## Bleaching front in the photolysis of absorbing methyl bonds

In a film whose light-absorbing bonds are destroyed by the light they absorb, each broken bond lets more light reach the bonds behind it. The density of intact bonds and the photon flux therefore have to be found together. The derivation below does this for Si–CH₃ bonds in a methylsilsesquioxane and gives the bond density at every depth and dose in closed form.

### Premises and conventions

The depth $x$ is measured from the illuminated surface, $x=0$, into the film. The density of intact bonds is $n$, in bonds per volume, and the photon flux is $I$, in photons per area and time. The premises are these.

1. The intact bonds have the uniform density $n_0$ before exposure. They do not move, and the film keeps its thickness.
2. The light is monochromatic and travels in the $+x$ direction with a constant speed $v$. It is not scattered, and the back of the film returns no light.
3. Intact bonds are the sole absorbers, each with cross section $s$. Broken bonds and the siloxane network are transparent.
4. An absorbed photon breaks its bond with probability $q$, where $0<q\le 1$. Otherwise the bond returns to its absorbing state without delay. Scission is permanent, and no other process removes bonds.
5. Both $n$ and $I$ are mean values that vary continuously with depth and time.

The incident fluence $F$ counts the photons per area that have entered the film at $x=0$. Photons reflected at the front surface are not part of it.

### The coupled equations

A bond in the flux $I$ absorbs photons at the rate $sI$. The absorption rate per volume is thus $snI$, and a fraction $q$ of these events removes a bond. Photon balance in a thin layer, where the photon density is $I/v$, and bond balance at a fixed depth give

$$
\frac{1}{v}\frac{\partial I}{\partial t}+\frac{\partial I}{\partial x}=-s\,n\,I,
\qquad
\frac{\partial n}{\partial t}=-q\,s\,n\,I .
$$

The time derivative in the first equation is removed by the retarded time $\tau=t-x/v$, which measures time at each depth from the arrival of the light. By the chain rule,

$$
\left.\frac{\partial}{\partial t}\right|_{x}=\left.\frac{\partial}{\partial \tau}\right|_{x},
\qquad
\left.\frac{\partial}{\partial x}\right|_{t}=\left.\frac{\partial}{\partial x}\right|_{\tau}-\frac1v\left.\frac{\partial}{\partial \tau}\right|_{x}.
$$

The two terms with $1/v$ cancel, and in the variables $(x,\tau)$ the equations are

$$
\frac{\partial I}{\partial x}=-s\,n\,I,
\qquad
\frac{\partial n}{\partial \tau}=-q\,s\,n\,I .
$$

Exposure starts at $\tau=0$, so that $n(x,0)=n_0$ at every depth.

### Fluence in place of time

Let $I_0(\tau)$ be the flux entering at $x=0$. The incident fluence is

$$
F(\tau)=\int_0^{\tau} I_0(\tau')\,d\tau' ,\qquad dF=I_0\,d\tau .
$$

The first equation is linear in $I$, so the flux at depth $x$ is proportional to the entering flux. Write $I=I_0T$, where $T$ is the transmitted fraction. Division of both equations by $I_0$ gives

$$
\frac{\partial T}{\partial x}=-s\,n\,T,\qquad T(0,F)=1,
$$

$$
\frac{\partial n}{\partial F}=-q\,s\,n\,T,\qquad n(x,0)=n_0 .
$$

While $I_0=0$, the flux vanishes at every depth and neither $n$ nor $F$ changes. The intensity history has dropped out: two exposures with the same $F$ leave the same bond profile, whatever their intensities and interruptions.

### The local fluence

The fluence that has reached depth $x$ is

$$
\Phi(x,F)=\int_0^F T(x,F')\,dF' ,\qquad \Phi(0,F)=F .
$$

Since $\partial\Phi/\partial F=T$, the bond equation reads $\partial\ln n/\partial F=-qs\,\partial\Phi/\partial F$. Integration from $F=0$, where $\Phi=0$ and $n=n_0$, yields

$$
n=n_0\,e^{-qs\Phi}.
$$

A second relation between $n$ and $\Phi$ follows from the attenuation equation. Differentiate $\Phi$ with respect to depth, insert $\partial T/\partial x=-snT$, and then use the bond equation in the form $-snT=(1/q)\,\partial n/\partial F$:

$$
\frac{\partial\Phi}{\partial x}
=-s\int_0^F nT\,dF'
=\frac1q\int_0^F\frac{\partial n}{\partial F'}\,dF'
=\frac{n-n_0}{q}.
$$

This is a photon count: the fluence lost per unit depth equals the number of broken bonds per volume, $n_0-n$, times the $1/q$ photons absorbed per scission.

### Solution

Define the initial absorption coefficient and two dimensionless doses,

$$
a=s\,n_0,\qquad u=q\,s\,\Phi,\qquad U=q\,s\,F .
$$

Multiplying the last equation by $qs$ and inserting $n=n_0e^{-u}$ leaves an ordinary differential equation in $x$ at fixed $F$:

$$
\frac{\partial u}{\partial x}=-a\left(1-e^{-u}\right),\qquad u(0)=U .
$$

The substitution $w=e^{u}-1$ makes it linear, because

$$
\frac{\partial w}{\partial x}=e^{u}\frac{\partial u}{\partial x}
=-a\,(e^{u}-1)=-a\,w .
$$

With $w(0)=e^{U}-1$ the solution is $w=(e^{U}-1)e^{-ax}$, and hence

$$
e^{u}=1+e^{-ax}\left(e^{U}-1\right).
$$

Since $n/n_0=e^{-u}$, the bond density is

$$
\boxed{\;\frac{n(x,F)}{n_0}=\frac{1}{1+e^{-s n_0 x}\left(e^{q s F}-1\right)}\;}
$$

The transmitted fraction follows from $T=\partial\Phi/\partial F=\partial u/\partial U$:

$$
T(x,F)=\frac{e^{U-ax}}{1+e^{-ax}\left(e^{U}-1\right)} .
$$

### Check by substitution

Let $D=1+e^{-ax}(e^{U}-1)$, so that $n=n_0/D$ and $T=e^{U-ax}/D$. Differentiation with respect to fluence gives

$$
\frac{\partial n}{\partial F}=-\frac{n_0}{D^2}\,qs\,e^{U-ax}=-q\,s\,n\,T .
$$

For the depth derivative, $\partial D/\partial x=-a(D-1)$, and therefore

$$
\frac{\partial T}{\partial x}
=T\left[-a+\frac{a(D-1)}{D}\right]
=-\frac{aT}{D}=-s\,n\,T .
$$

At $F=0$ the density is $n_0$, and at $x=0$ the transmitted fraction is 1. Both equations and both boundary conditions are satisfied.

### From surface damage to a moving front

**Low dose.** To first order in $U$, $e^{U}-1$ becomes $U$ and

$$
\frac{n}{n_0}\simeq 1-qsF\,e^{-ax}.
$$

The first damage follows the exponential attenuation of the unexposed film, with the penetration depth $1/a$.

**Front position.** Let $x_{1/2}$ be the depth at which half of the bonds are intact. There the second term of the denominator equals 1, so that

$$
x_{1/2}=\frac{1}{s n_0}\ln\left(e^{qsF}-1\right).
$$

This depth is positive once $qsF>\ln 2$, the dose at which half of the surface bonds are broken. In terms of $x_{1/2}$ the profile is

$$
\frac{n}{n_0}=\frac{1}{1+e^{-a(x-x_{1/2})}} .
$$

Further exposure shifts this curve along $x$ without changing its shape.

**Front speed.** Differentiation of the front position gives the advance per unit fluence,

$$
\frac{dx_{1/2}}{dF}=\frac{q}{n_0}\,\frac{1}{1-e^{-qsF}} .
$$

In a film thick enough to contain the front, the advance falls toward $q/n_0$ as $qsF$ grows. The position itself obeys

$$
x_{1/2}=\frac{qF}{n_0}+\frac{1}{a}\ln\left(1-e^{-qsF}\right),
$$

and its last term tends to zero, so $x_{1/2}$ approaches $qF/n_0$ from below. The cross section has cancelled from the limiting speed: a front that takes up all entering photons must break $n_0$ bonds per volume, at $1/q$ photons each.

**Front width.** Setting $n/n_0=p$ in the shifted profile gives the depth

$$
x_p=x_{1/2}+\frac1a\ln\frac{p}{1-p}.
$$

The distance between the levels $p=1/10$ and $p=9/10$ is thus

$$
x_{9/10}-x_{1/10}=\frac{2\ln 9}{s n_0}.
$$

The cross section sets the width of the front, while the yield does not enter it. The yield appears in the bond profile through the product $qF$, so halving $q$ doubles the fluence needed for a given profile.

**Light and damage.** The fraction of broken bonds is $1-n/n_0=e^{-ax}(e^{U}-1)/D$. Comparison with $T$ shows that

$$
T(x,F)=\frac{1-n(x,F)/n_0}{1-e^{-qsF}} .
$$

The denominator is the broken fraction at the surface. At any depth, the transmitted fraction of the light equals the broken fraction there divided by the broken fraction at the surface.

### Bonds broken in a finite film

For a film of thickness $d$, integration of $n_0-n=-q\,\partial\Phi/\partial x$ from 0 to $d$ gives the number of broken bonds per area,

$$
\int_0^d(n_0-n)\,dx=q\left[F-\Phi(d,F)\right].
$$

The bracket is the absorbed fluence. Division by $n_0d$ and insertion of $\Phi=u/(qs)$ give the broken fraction of the whole film:

$$
\beta=\frac{1}{a d}\left\{U-\ln\left[1+e^{-ad}\left(e^{U}-1\right)\right]\right\}.
$$

The fluence that brings the half level to the back of the film follows from $x_{1/2}=d$:

$$
F_d=\frac{1}{q s}\ln\left(1+e^{s n_0 d}\right).
$$

### Numerical illustration: methylsilsesquioxane with a low scission yield

Take a model methylsilsesquioxane with the formula unit CH₃SiO₃⸝₂, which holds one Si–CH₃ bond. The scission yield is $q=$ 0.01, so 100 photons are absorbed per broken bond. The film is 400 nm thick. Light of vacuum wavelength $\lambda=$ 172 nm delivers an energy dose $H=$ 20 J/cm² into it. Two parameters are assumed: a mass density $\rho=$ 1.0 g/cm³, averaged over network and pores, and a cross section $s=$ 2 × 10⁻¹⁷ cm² per intact bond. The results belong to this model film.

The atomic masses give a formula-unit mass $M=$ 67.12 amu. The initial bond density is

$n_0=\rho/M=$ 8.97 × 10²¹ cm⁻³,

and the initial penetration depth is $1/(sn_0)=$ 55.7 nm. Each photon carries the energy $hc/\lambda$, so the fluence is

$F=H\lambda/(hc)=$ 1.73 × 10¹⁹ cm⁻²,

and the dimensionless dose is $U=qsF=$ 3.46. The formulas above then yield the following values.

| Quantity | Value |
|---|---|
| Intact fraction at the surface, $e^{-U}$ | 0.0313 |
| Depth of the level $n/n_0=1/10$ | 68.8 nm |
| Front position $x_{1/2}$ | 191 nm |
| Depth of the level $n/n_0=9/10$ | 314 nm |
| High-dose estimate $qF/n_0$ | 193 nm |
| Intact fraction at the back of the film | 0.977 |
| Broken fraction of the whole film, $\beta$ | 0.479 |

All three levels lie inside the film. The front speed exceeds its limit $q/n_0$ by the factor $1/(1-e^{-U})=$ 1.032. At the limiting speed, a further 1 J/cm² moves the front by 9.65 nm. The half level reaches the back of the film at a total energy dose $F_d\,hc/\lambda=$ 41.5 J/cm².

The effect of bleaching appears when the attenuation is instead held at its initial value. The local fluence would then be $Fe^{-ax}$ and the intact fraction $\exp(-Ue^{-ax})$. At the depth $x_{1/2}$ this gives 0.894, whereas the coupled solution gives 1/2. The fixed attenuation underestimates the damage at this depth because it leaves out the light admitted by the bonds already broken in front of it.

The plot below shows the intact fraction against depth in the model film for several energy doses, with $q=$ 0.01, $s=$ 2 × 10⁻¹⁷ cm², $\rho=$ 1.0 g/cm³ and $\lambda=$ 172 nm held fixed. Damage starts at the surface and develops into a front that moves deeper with increasing dose. For 20 J/cm², the curve with fixed attenuation starts at the same surface value as the coupled solution but lies above it at every depth inside the film.

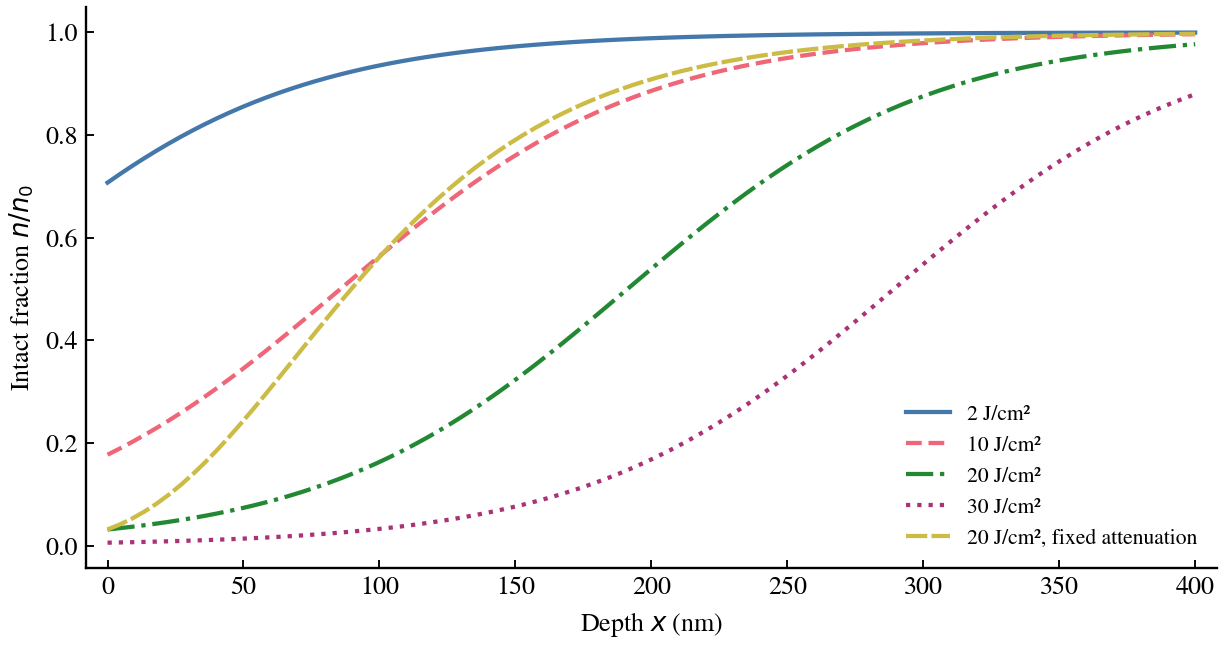

